**The line under comment.** A dislocation sweeps an inclined slip plane in a columnar grain of a film and leaves line at the bottom interface and at two side boundaries. The resolved shear stress at which this slip pays for the line it leaves is

$$\tau_c=\frac1b\left[\frac{W_i\sin\varphi}{h}+\frac{2W_g}{d}\right].$$

Here $h$ is the film thickness, $d$ the grain width, $b$ the length of the Burgers vector, and $\varphi$ the angle between the film normal and the slip-plane normal, with $0<\varphi\le\pi/2$. $W_i$ and $W_g$ are energies per length of the line at the interface and at a side boundary. The comments below follow the derivation from its premises to a number for an aluminium film.

### 1. On "a slip plane of width $d$ and height $h/\sin\varphi$"

Put the interface at $z=0$ and the free surface at $z=h$. Let $x$ run along the line in which the slip plane cuts the interface. The slip plane is then $z=y\tan\varphi$, after a shift of the origin of $y$. For $\varphi=\pi/2$ it is the vertical plane $y=0$.

The premises about the grain are these:

- Its boundaries are vertical, which is the meaning of "columnar".
- Two of them, at $x=0$ and $x=d$, are perpendicular to $x$.
- The other two are far enough apart for the slip plane to run from interface to surface without meeting them.

A step of length $s$ up the slope raises $z$ by $s\sin\varphi$. The surface is reached at

$$s_0=\frac{h}{\sin\varphi}.$$

The swept region is thus a rectangle with sides $d$ and $s_0$, and its area is

$$A=d\,s_0=\frac{d\,h}{\sin\varphi}.$$

The third premise is a condition on the grain. While the plane climbs by $h$ it advances by $h\cot\varphi$ along $y$, so the grain must be at least that long in this direction.

### 2. On "the stress does work $\tau bA$", without a factor 1/2

The film is attached to a substrate, and each outer face of the whole body is either held fixed or free of traction. No outside agent does work, so the slip must be paid for from stored elastic energy. Stored elastic energy is quadratic in stress, which raises the question whether a factor 1/2 belongs in the work term.

Take linear elasticity as a premise. Cut the body along the swept rectangle and let the slip grow uniformly from $0$ to $b$, written as $qb$ with $0\le q\le1$. Before slip the resolved shear stress on the plane is $\tau$, taken as uniform. The growing dislocation adds a back stress proportional to $q$, whose mean over the plane is $-kq$. The energy change is minus the work that the tractions give up:

$$\Delta E=-Ab\int_0^1(\tau-kq)\,dq=-\tau bA+\tfrac12 kbA .$$

The factor 1/2 belongs to the second term. That term does not contain $\tau$. It is the energy which the same slip would cost in a body free of prior stress, and hence the self-energy of the dislocation. The first term carries the full factor 1, and $\tau$ in it is the stress before slip.

If the prior stress varies over the plane, the same integral holds with $\tau$ replaced by its mean over the rectangle.

### 3. On "leaving line at the interface and at two sides"

A dislocation line is the border between slipped and unslipped material. After the sweep the slipped region is the whole rectangle, so its four edges can be checked one by one.

| Edge | Length | What borders it | Energy |
|---|---|---|---|
| bottom | $d$ | substrate, which does not slip | $W_i d$ |
| left side | $h/\sin\varphi$ | neighbour grain, which does not slip | $W_g h/\sin\varphi$ |
| right side | $h/\sin\varphi$ | neighbour grain, which does not slip | $W_g h/\sin\varphi$ |
| top | $d$ | free surface | 0 |

At the top there is no material beyond the edge, hence no border inside a solid and no line. The energy of any surface step that slip leaves there is set to zero as a premise. Two more premises enter the table: the unslipped state has no dislocation on this plane, and the energy of the corners is left out.

The self-energy of comment 2 is therefore

$$\tfrac12kbA=W_id+\frac{2W_gh}{\sin\varphi}.$$

If a cap layer that does not slip covers the film, the top edge becomes a line as well. With energy $W_t$ per length it adds $W_td$, and $W_i$ is replaced by $W_i+W_t$ in all that follows.

### 4. On "hence the stress is", the division written out

Comments 2 and 3 together give

$$\Delta E=W_id+\frac{2W_gh}{\sin\varphi}-\tau b\,\frac{dh}{\sin\varphi}.$$

The criterion is that the slipped state must be reachable without a net supply of energy, which means $\Delta E\le0$. Divide by the positive quantity $b\,dh/\sin\varphi$:

$$\tau\ \ge\ \frac{W_id\,\sin\varphi}{b\,dh}+\frac{2W_gh}{\sin\varphi}\,\frac{\sin\varphi}{b\,dh}
=\frac1b\left[\frac{W_i\sin\varphi}{h}+\frac{2W_g}{d}\right]=\tau_c .$$

In the first term $d$ cancels. In the second term both $h$ and $\sin\varphi$ cancel, so the grain-size term does not depend on the tilt of the slip plane. If $\sin\varphi$ is pulled out in front, it has to reappear in a denominator:

$$\tau_c=\frac{\sin\varphi}{b}\left[\frac{W_i}{h}+\frac{2W_g}{d\sin\varphi}\right].$$

The sum has a geometric origin. The energy is a sum over edges, the work is proportional to the area, and an edge of a rectangle divided by the area is the reciprocal of the other edge. The bottom line thus yields $1/s_0$, and the side lines yield $1/d$.

### 5. On "but a threading arm moves at a lower stress"

Suppose the loop already reaches from the surface to the interface and has width $w<d$. Its two arms cross the film and its lower edge lies in the interface. Give the arms the energy $W_g$ per length while they move. Then

$$E(w)=2W_gs_0+w\,(W_i-\tau bs_0).$$

The energy falls with growing $w$ as soon as $\tau>W_i/(bs_0)=W_i\sin\varphi/(bh)$, which is the first term of $\tau_c$ alone. The two criteria do not conflict, because they answer different questions.

The lower stress keeps existing arms moving apart. The arms themselves cost $2W_gs_0$, and this debt is repaid at the rate $\tau bs_0-W_i$ per unit of width. The grain offers the width $d$ for the repayment. Setting $E(d)=0$ gives

$$\tau bs_0-W_i=\frac{2W_gs_0}{d}\quad\Longrightarrow\quad \tau=\frac1b\left[\frac{W_i}{s_0}+\frac{2W_g}{d}\right]=\tau_c .$$

A narrow grain is strong in this model because the debt must be cleared over a short distance.

### 6. On "needs": a balance of end states is not a free path

At $\tau=\tau_c$ the unslipped and the slipped state have equal energy. What lies between them can be found for rectangular half-loops of width $w$ and depth $s$, measured down the slope from the surface. With the same constant line energies,

$$E(w,s)=W_iw+2W_gs-\tau b\,ws .$$

Both derivatives vanish at

$$w_s=\frac{2W_g}{\tau b},\qquad s_s=\frac{W_i}{\tau b},\qquad E_s=\frac{2W_iW_g}{\tau b},$$

and the energy can be rewritten as

$$E(w,s)=E_s-\tau b\,(w-w_s)(s-s_s).$$

At $\tau=\tau_c$ one has $\tau_cb>2W_g/d$ and $\tau_cb>W_i/s_0$, so $w_s<d$ and $s_s<s_0$. A continuous path from $(0,0)$ to $(d,s_0)$ must cross $w=w_s$, and there $E=E_s$. No such path stays below $E_s$. The path made of two straight pieces through $(w_s,s_s)$ does not exceed it, because the two brackets have equal signs along it. The barrier among rectangular half-loops is therefore $E_s$.

The stress $\tau_c$ is thus a necessary condition under the energy criterion of comment 4. Among rectangular half-loops, it does not by itself start slip from a perfect plane: the start requires an energy $E_s$ that is lent and then returned.

### 7. On "resolved": from film stress to $\tau$

Let the film carry an equal biaxial stress $\sigma$ in its plane and no stress on its surface. With unit film normal $\mathbf N$ the stress tensor is $\sigma(\mathbf 1-\mathbf N\mathbf N^{T})$. For unit slip-plane normal $\mathbf n$ and unit slip direction $\mathbf s$, where $\mathbf n\cdot\mathbf s=0$,

$$\mathbf n^{T}\sigma(\mathbf 1-\mathbf N\mathbf N^{T})\mathbf s=-\sigma(\mathbf n\cdot\mathbf N)(\mathbf s\cdot\mathbf N).$$

The sign states which way the plane slips. The magnitude is $\tau=\sigma\cos\varphi\cos\lambda$, where $\lambda$ is the acute angle between slip direction and film normal. The film stress at the threshold is

$$\sigma_c=\frac{\tau_c}{\cos\varphi\cos\lambda}.$$

Now take an fcc film with (111) parallel to its surface, slip plane $(11\bar1)$ and slip direction $[101]$. The scalar products give

$$\cos\varphi=\frac13,\qquad \sin\varphi=\frac{2\sqrt2}{3},\qquad \cos\lambda=\sqrt{\frac23}.$$

The slip plane cuts the interface along $\mathbf N\times\mathbf n\parallel[\bar110]$. The cosine of the angle between this line and the Burgers vector has magnitude $1/2$. The side lines lie in the slip plane at right angles to it, so their cosine has magnitude $\sqrt3/2$. Both kinds of line are mixed, and the interface line has the larger edge part.

### 8. On "line energy $W$": where a value comes from

Take an isotropic elastic medium with shear modulus $\mu$ and Poisson ratio $\nu$, and a straight line at angle $\beta$ to its Burgers vector. The screw part is $b\cos\beta$ and the edge part $b\sin\beta$. At distance $r$ on the slip plane their shear stresses along their own slip directions are $\mu b\cos\beta/(2\pi r)$ and $\mu b\sin\beta/[2\pi(1-\nu)r]$. The self-energy is half of slip times traction, by comment 2. Between an inner radius $r_0$ and an outer radius $R$ this is

$$W(\beta)=\frac12\int_{r_0}^{R}\frac{\mu b^2}{2\pi r}\left[\cos^2\beta+\frac{\sin^2\beta}{1-\nu}\right]dr=\frac{\mu b^2}{4\pi}\left[\cos^2\beta+\frac{\sin^2\beta}{1-\nu}\right]\ln\frac{R}{r_0}.$$

The energy of the core and all terms without the logarithm are absorbed in $r_0$.

For a cubic crystal, $\mu$ and the bulk modulus $B$ can be fixed by requiring that the isotropic medium share the two invariants $C_{iijj}$ and $C_{ijij}$ (sums over repeated indexes) of the stiffness tensor. This is the Voigt average:

$$3C_{11}+6C_{12}=9B,\qquad 3C_{11}+6C_{44}=3B+10\mu .$$

Solving gives

$$B=\frac{C_{11}+2C_{12}}3,\qquad \mu=\frac{C_{11}-C_{12}+3C_{44}}5,\qquad \nu=\frac{3B-2\mu}{6B+2\mu}.$$

### 9. On "after annealing": which term grain growth can lower

Let annealing widen the grains from $d_0$ to $d$ at fixed thickness and fixed line energies. The threshold falls by

$$\tau_c(d_0)-\tau_c(d)=\frac{2W_g}{b}\left(\frac1{d_0}-\frac1d\right).$$

The interface term is untouched, and for $d\to\infty$ it is what remains. The two terms are equal at the grain width

$$d^*=\frac{2hW_g}{W_i\sin\varphi}.$$

For wider grains the interface term is the larger one.

### 10. An aluminium film with grains four times as wide as the film is thick

The annealed film has $h=$ 500 nm and $d=$ 2000 nm, with the (111) orientation and slip system of comment 7. The grain is also taken to be 2000 nm long along $y$. A slip plane advances by 177 nm while it crosses the film, so planes that satisfy the third premise of comment 1 fit into the grain.

The elastic constants at room temperature are $C_{11}=$ 106.75 GPa, $C_{12}=$ 60.41 GPa and $C_{44}=$ 28.34 GPa (compiled values, Blaschke). The Burgers vector is assumed to be $b=$ 0.29 nm. The cut-offs $R=h$ and $r_0=b$ are assumed for all lines, and substrate and neighbour grains are assumed to have the elastic constants of the film. The results are therefore those of this model.

| Quantity | Value |
|---|---|
| $\mu$ | 26.3 GPa |
| $\nu$ | 0.345 |
| $W_i$ | 11.4 eV/nm |
| $W_g$ | 9.25 eV/nm |
| interface term $W_i\sin\varphi/(bh)$ | 11.9 MPa |
| grain term $2W_g/(bd)$ | 5.11 MPa |
| $\tau_c$ | 17.0 MPa |
| $\sigma_c$ | 62.4 MPa |
| equal-term width $d^*$ | 861 nm |
| barrier $E_s$ at $\tau_c$ among rectangular half-loops | 6860 eV |

The grain width exceeds $d^*$, so the interface term leads. The side boundaries still supply 30 % of the threshold. Further grain growth at this thickness could lower the resolved threshold from 17.0 MPa towards 11.9 MPa, and the biaxial film stress at the threshold from 62.4 MPa towards 43.7 MPa.

The threshold $\tau_c$ falls steeply while the grains are narrow and then flattens towards the interface term, which the grain term crosses at $d^*=$ 861 nm. Plotted are $\tau_c$ and its two terms against the grain width $d$ for the aluminium film, with the thickness $h=$ 500 nm and the line energies of the table held fixed.

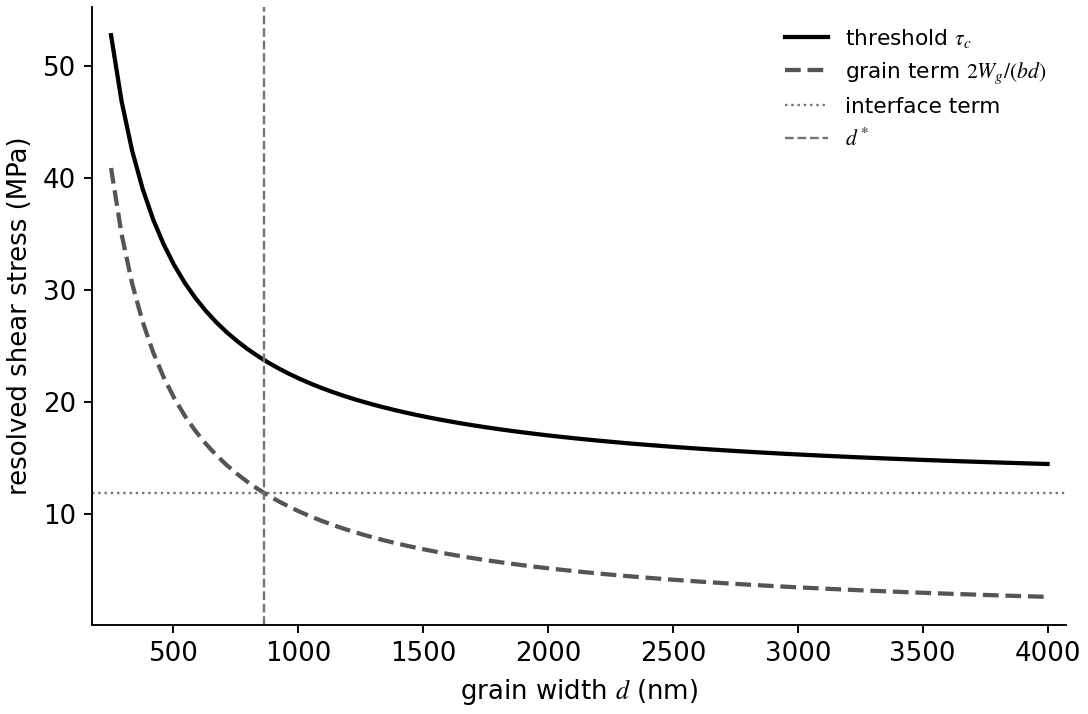

